Dear colleague,

For the hydrogen transfer OH + H₂ → H₂O + H in your hydrogen–oxygen process gas, the bond energy–bond order (BEBO) model ties the barrier to two energies: the reaction energy $\Delta E$ and an intrinsic barrier $E_0$, which belongs to $\Delta E=0$. The link is Marcus's relation

$$E_M=E_0+\frac{\Delta E}{2}+\frac{E_0}{\ln 2}\,\ln\cosh\frac{\Delta E\,\ln 2}{2E_0}. \tag{1}$$

I derive it for you twice. The first route expands the energy profile and then locates its maximum by calculus. The second finds the maximum of the unexpanded profile from an inequality and expands afterwards.

## The energy profile

Call the breaking H–H bond 1 and the forming H–OH bond 2. All energies are potential energies, without zero-point contributions, measured from the separated reactants. My premises are these four.

1. Each bond has an order $n_i$ between 0 and 1, related to its length by Pauling's rule $R_i=R_{s,i}-c\ln n_i$. Here $R_{s,i}$ is the single-bond length and $c$ is a positive length.
2. A bond of order $n_i$ has the binding energy $D_i n_i^{p_i}$, where $D_i$ is the single-bond well depth and $p_i=1+\varepsilon_i$ with $\varepsilon_i>0$.
3. Along the reaction path the total order is conserved: $n_1+n_2=1$.
4. The two bond energies add. The end atoms, O and the departing H, do not interact, and the spectator O–H bond keeps its energy.

Put $n_2=n$ and $n_1=1-n$, so that $n$ runs from 0 at the reactants to 1 at the products. Premises 1 and 3 give the path,

$$e^{-(R_1-R_{s,1})/c}+e^{-(R_2-R_{s,2})/c}=1,$$

and premises 2 and 4 give the energy along it,

$$E(n)=D_1-D_1(1-n)^{p_1}-D_2\,n^{p_2}. \tag{2}$$

Thus $E(0)=0$ and $E(1)=D_1-D_2=\Delta E$, which is negative when the new bond is the stronger one. By the barrier $E^*$ I mean the maximum of (2).

The slope of (2) is $p_1D_1>0$ at $n=0$ and $-p_2D_2<0$ at $n=1$. In between,

$$E''(n)=-D_1p_1\varepsilon_1(1-n)^{\varepsilon_1-1}-D_2p_2\varepsilon_2\,n^{\varepsilon_2-1}<0,$$

so there is a single maximum, and it lies inside the interval. For a symmetric exchange, such as H + H₂ or OH + H₂O, both bonds share one $D$ and one $p=1+\varepsilon$. The profile is then unchanged by $n\to1-n$, the maximum lies at $n=1/2$, and

$$E^*_{\rm sym}=D-2D\,2^{-p}=D\left(1-2^{1-p}\right)=D\varepsilon\ln2+O(D\varepsilon^2). \tag{3}$$

## First route: expand, then maximise

For $t\ge0$, Taylor's theorem gives $0\le e^{-t}-1+t\le t^2/2$. With $t=-\varepsilon_i\ln n_i$ this becomes

$$n_i^{p_i}=n_i+\varepsilon_i n_i\ln n_i+r_i,\qquad 0\le r_i\le\tfrac12\varepsilon_i^2\,n_i\ln^2 n_i .$$

The function $n\ln^2n$ has its largest value on the interval, $4/e^2$, at $n=e^{-2}$. The total remainder $\rho=D_1r_1+D_2r_2$ therefore obeys

$$0\le\rho(n)\le B,\qquad B=\frac{2}{e^2}\left(D_1\varepsilon_1^2+D_2\varepsilon_2^2\right). \tag{4}$$

Now insert the expansion into (2). The terms without $\varepsilon_i$ add up to $n\,\Delta E$, and the first-order terms are $-D_1\varepsilon_1(1-n)\ln(1-n)-D_2\varepsilon_2\,n\ln n$. I split these into parts that are even and odd under $n\to1-n$ by defining

$$a=\tfrac12(D_1\varepsilon_1+D_2\varepsilon_2),\qquad b=\tfrac12(D_2\varepsilon_2-D_1\varepsilon_1),$$

$$s(n)=-n\ln n-(1-n)\ln(1-n),\qquad g(n)=(1-n)\ln(1-n)-n\ln n .$$

With nothing dropped so far, the profile reads

$$E(n)=n\,\Delta E+a\,s(n)+b\,g(n)-\rho(n). \tag{5}$$

Keep the first two terms; I bound the effect of the other two below. The reduced profile $n\,\Delta E+a\,s(n)$ has the second derivative $-a/[n(1-n)]<0$, so its stationary point is its maximum. The condition for that point is

$$\Delta E-a\ln\frac{n}{1-n}=0,$$

with the solution

$$n_M=\frac{1}{1+e^{-2z}},\qquad z=\frac{\Delta E}{2a}. \tag{6}$$

To find the height, regroup the reduced profile as

$$n\left[\Delta E-a\ln\frac{n}{1-n}\right]-a\ln(1-n).$$

The bracket vanishes at $n_M$, and $1-n_M=1/(1+e^{2z})$. Since $1+e^{2z}=2e^{z}\cosh z$, the height is

$$E_M=a\ln\left(1+e^{2z}\right)=a\ln2+\frac{\Delta E}{2}+a\ln\cosh z. \tag{7}$$

At $\Delta E=0$ this equals $a\ln2$, which identifies $E_0=a\ln2$. Substituting $a=E_0/\ln2$ turns (7) into (1). Comparison with (3) tells you what to use for $E_0$: it is the arithmetic mean of the first-order barriers of the two symmetric exchanges, H + H₂ and OH + H₂O.

It remains to bound the omitted terms. The function $g$ vanishes at $n=0$, $1/2$ and $1$, is positive below $1/2$ and is negative above. Its derivative, $-\ln[n(1-n)]-2$, vanishes where $n(1-n)=e^{-2}$, and there $|g|$ reaches its largest value, $\gamma$ = 0.147. At every $n$, then, the full profile minus the reduced one lies between $-\gamma|b|-B$ and $\gamma|b|$. The difference of their maxima lies between the same limits:

$$-\gamma|b|-B\;\le\;E^*-E_M\;\le\;\gamma|b|. \tag{8}$$

## Second route: maximise by an inequality, then expand

Return to (2) and give both bonds one exponent $p=1+\varepsilon$, of any size above 1. The top of the barrier is the point where the total binding energy $D_1n_1^p+D_2n_2^p$ is least. Write

$$D_1=Ge^{x},\qquad D_2=Ge^{-x},\qquad y=x/\varepsilon,$$

so that $G=\sqrt{D_1D_2}$, $x=\tfrac12\ln(D_1/D_2)$ and $\Delta E=2G\sinh x$. Introduce two positive weights whose sum is 1,

$$w_1=\frac{e^{-y}}{2\cosh y},\qquad w_2=\frac{e^{y}}{2\cosh y}.$$

They make $D_iw_i^{\varepsilon}$ the same for both bonds:

$$D_1w_1^{\varepsilon}=D_2w_2^{\varepsilon}=G\,(2\cosh y)^{-\varepsilon}\equiv K .$$

The binding energy is therefore $K$ times a weighted mean of $p$-th powers. Because $t^p$ is strictly convex for $p>1$ and $t\ge0$, Jensen's inequality gives

$$D_1n_1^p+D_2n_2^p=K\left[w_1\left(\frac{n_1}{w_1}\right)^p+w_2\left(\frac{n_2}{w_2}\right)^p\right]\ge K\,(n_1+n_2)^p=K .$$

Equality requires $n_1/w_1=n_2/w_2$, that is $n_i=w_i$, and this point lies on the path. Hence the barrier is $D_1-K$, and its position is $n^*=w_2$:

$$E^*=D_1\left[1-\left(1+e^{2y}\right)^{-\varepsilon}\right],\qquad n^*=\frac{1}{1+e^{-2y}},\qquad e^{2y}=\left(\frac{D_1}{D_2}\right)^{1/\varepsilon}. \tag{9}$$

For $D_1=D_2=D$ you recover $D(1-2^{1-p})$.

To reach (1), subtract $\Delta E/2=G\sinh x$ from $D_1-K$ and abbreviate $L(y)=\ln(2\cosh y)$:

$$E^*-\frac{\Delta E}{2}=G\left[\cosh\varepsilon y-e^{-\varepsilon L(y)}\right].$$

Now let $\varepsilon$ become small at fixed $y$. In this limit $\Delta E$ and the symmetric barrier are both of order $G\varepsilon$, so their ratio stays finite. The series is

$$E^*-\frac{\Delta E}{2}=G\varepsilon L(y)-\frac{G\varepsilon^2}{2}\left[L(y)^2-y^2\right]+O(G\varepsilon^3).$$

I trade $G$ and $y$ for the quantities

$$a=\frac{\varepsilon(D_1+D_2)}{2}=G\varepsilon\cosh\varepsilon y,\qquad z=\frac{\Delta E}{2a}=\frac{\tanh\varepsilon y}{\varepsilon}.$$

Since $a=G\varepsilon\,[1+O(\varepsilon^2)]$ and $z=y+O(\varepsilon^2)$, replacing $G\varepsilon$ by $a$ and $y$ by $z$ changes the series at order $G\varepsilon^3$. Further, $L(z)\pm z=\ln(1+e^{\pm2z})$, so

$$E^*=\frac{\Delta E}{2}+a\ln(2\cosh z)-\frac{a\varepsilon}{2}\ln\left(1+e^{2z}\right)\ln\left(1+e^{-2z}\right)+O(G\varepsilon^3). \tag{10}$$

With $E_0=a\ln2$, the first two terms are (1). The third is the leading correction, and it is negative.

The closed form also fixes the sign of the whole error. Take $\Delta E\le0$. Then $\varepsilon D_1\le a$, and $y\le z$ because $x\le\tanh x$ for $x\le0$. Applying $1-e^{-t}\le t$ to (9) gives

$$E^*\le\varepsilon D_1\ln\left(1+e^{2y}\right)\le a\ln\left(1+e^{2z}\right)=E_M. \tag{11}$$

Exchanging the two bonds lowers both $E^*$ and $E_M$ by $\Delta E$, so $E^*\le E_M$ holds for positive $\Delta E$ as well.

## The two routes compared

The correction in (10) can be checked against the terms that the first route omitted. For a common exponent, $b=-a\varepsilon z$. Put $u=\ln n_M$ and $v=\ln(1-n_M)$, so that $2z=u-v$. The reduced profile is stationary at $n_M$, so to leading order its maximum shifts by the value of $bg-\rho$ at that point:

$$-\frac{a\varepsilon}{2}\Big\{(u-v)\big[(1-n_M)v-n_Mu\big]+(1-n_M)v^2+n_Mu^2\Big\}=-\frac{a\varepsilon}{2}\,uv .$$

By (6), $uv=\ln(1+e^{-2z})\ln(1+e^{2z})$. The routes thus agree in second order too.

If you compare reactions that share one $E_0$, equation (7) gives the slope of barrier against reaction energy as

$$\frac{\partial E_M}{\partial\,\Delta E}=\frac{1}{1+e^{-2z}}=n_M .$$

The slope equals the order of the forming bond at the top of the reduced profile. It is below $1/2$ for a downhill reaction and above $1/2$ for an uphill one.

For numbers, I take a model of OH + H₂ with the assumed parameters $D_1$ = 4.8 eV, $D_2$ = 5.4 eV and $c$ = 0.25 Å, which give $\Delta E$ = −0.60 eV. Case A has an assumed common exponent $p$ = 1.1. Case B has the assumed exponents $p_1$ = 1.05 and $p_2$ = 1.15. Please read the results as properties of this model. The full-profile values come from (9) in case A and from a numerical solution of $E'(n)=0$ in case B.

| Quantity | Case A | Case B |
|---|---|---|
| $E_0=a\ln2$ (eV) | 0.3535 | 0.3639 |
| $b$ (eV) | 0.0300 | 0.2850 |
| $n_M$ from (6) | 0.236 | 0.242 |
| $n^*$ of the full profile | 0.235 | 0.228 |
| $E_M$ from (1) (eV) | 0.1371 | 0.1453 |
| $E^*$ of the full profile (eV) | 0.1271 | 0.1557 |
| $E^*-E_M$ (eV) | -0.0099 | 0.0104 |
| Lower limit in (8) (eV) | -0.0320 | -0.0780 |
| Upper limit in (8) (eV) | 0.0044 | 0.0418 |

Both differences lie within (8). In case A, adding the correction in (10) to $E_M$ gives 0.1272 eV, closer to $E^*$. At the top of that barrier, Pauling's rule stretches the H–H bond by 0.0671 Å beyond its single-bond length and the forming bond by 0.362 Å beyond its own. The barrier is thus on the reactant side.

## What each route assumes

**Both routes** rest on the four premises, and both identify the barrier with the maximum along the prescribed path. The constants $c$ and $R_{s,i}$ do not appear in (2): they set the geometry and leave the barrier unchanged. In both routes $E_0$ is the first-order quantity $a\ln2$, which for a symmetric exchange differs from (3) at order $D\varepsilon^2$.

**The first route** allows different exponents and any $\Delta E$, but it makes two separate approximations. It drops $\rho$, which asks for $\varepsilon_i\ll1$, and it drops $bg$, which asks for $|b|\ll a$, meaning that the two symmetric exchanges have nearly equal barriers. If $\varepsilon_{\max}$ is the larger $\varepsilon_i$, then $B\le4a\varepsilon_{\max}/e^2$, and (8) gives

$$\frac{|E^*-E_M|}{E_0}\le\frac{1}{\ln2}\left(\gamma\,\frac{|b|}{a}+\frac{4\,\varepsilon_{\max}}{e^2}\right).$$

This limits the error as a fraction of $E_0$, not of the barrier itself.

Exponents near 1 do not by themselves secure (1). Let both $\varepsilon_i$ tend to zero at a fixed ratio and fixed $z$. Then $\rho/a$ vanishes, while $b/a$ tends to $(\varepsilon_2-\varepsilon_1)/(\varepsilon_1+\varepsilon_2)$. Evaluating (5) at $n_M$ shows that the limit of $(E^*-E_M)/a$ is at least $(b/a)\,g(n_M)$, which is positive for $\varepsilon_2>\varepsilon_1$ and $\Delta E<0$.

**The second route** assumes a common exponent from the start. In return, the closed form (9) and the bound $E^*\le E_M$ hold for every $p>1$ and every pair of well depths. Smallness enters at the step to (10), which takes $\varepsilon\ll1$ with $\Delta E$ of order $G\varepsilon$. Under these conditions $b/a=-\varepsilon z$ is of order $\varepsilon$, so both conditions of the first route are met. With a common exponent you may use (1) as an upper bound on the BEBO barrier. With unequal exponents you may not, as case B shows: there $E^*$ exceeds $E_M$.

The difference $E^*-E_M$, plotted against $D_2$ at fixed $D_1$ = 4.8 eV, stays negative for the common exponent of case A ($p$ = 1.1) and closely follows the correction in (10). For the unequal exponents of case B ($p_1$ = 1.05, $p_2$ = 1.15) it changes sign between $D_2=D_1$, where $\Delta E=0$, and the tabulated model at $D_2$ = 5.4 eV. To the right of that crossing, (1) underestimates the barrier of case B.

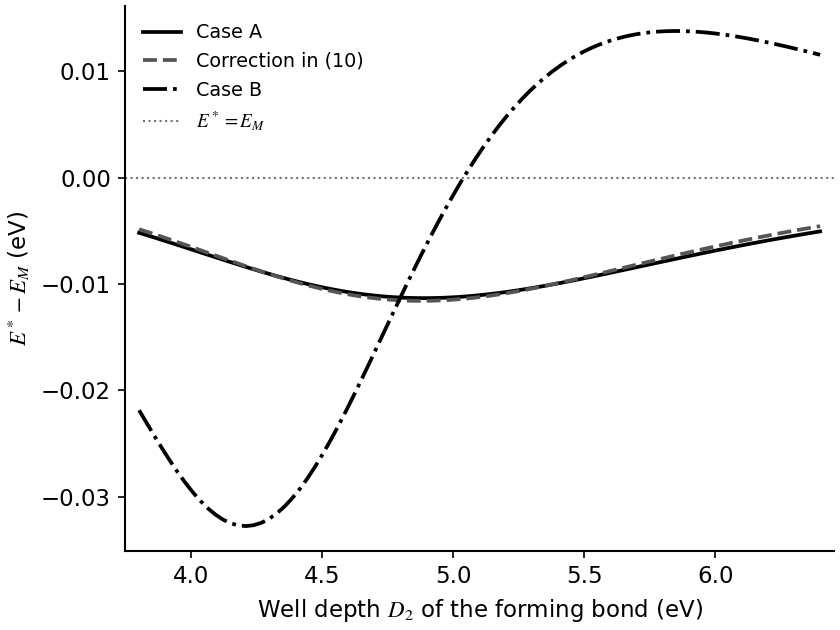

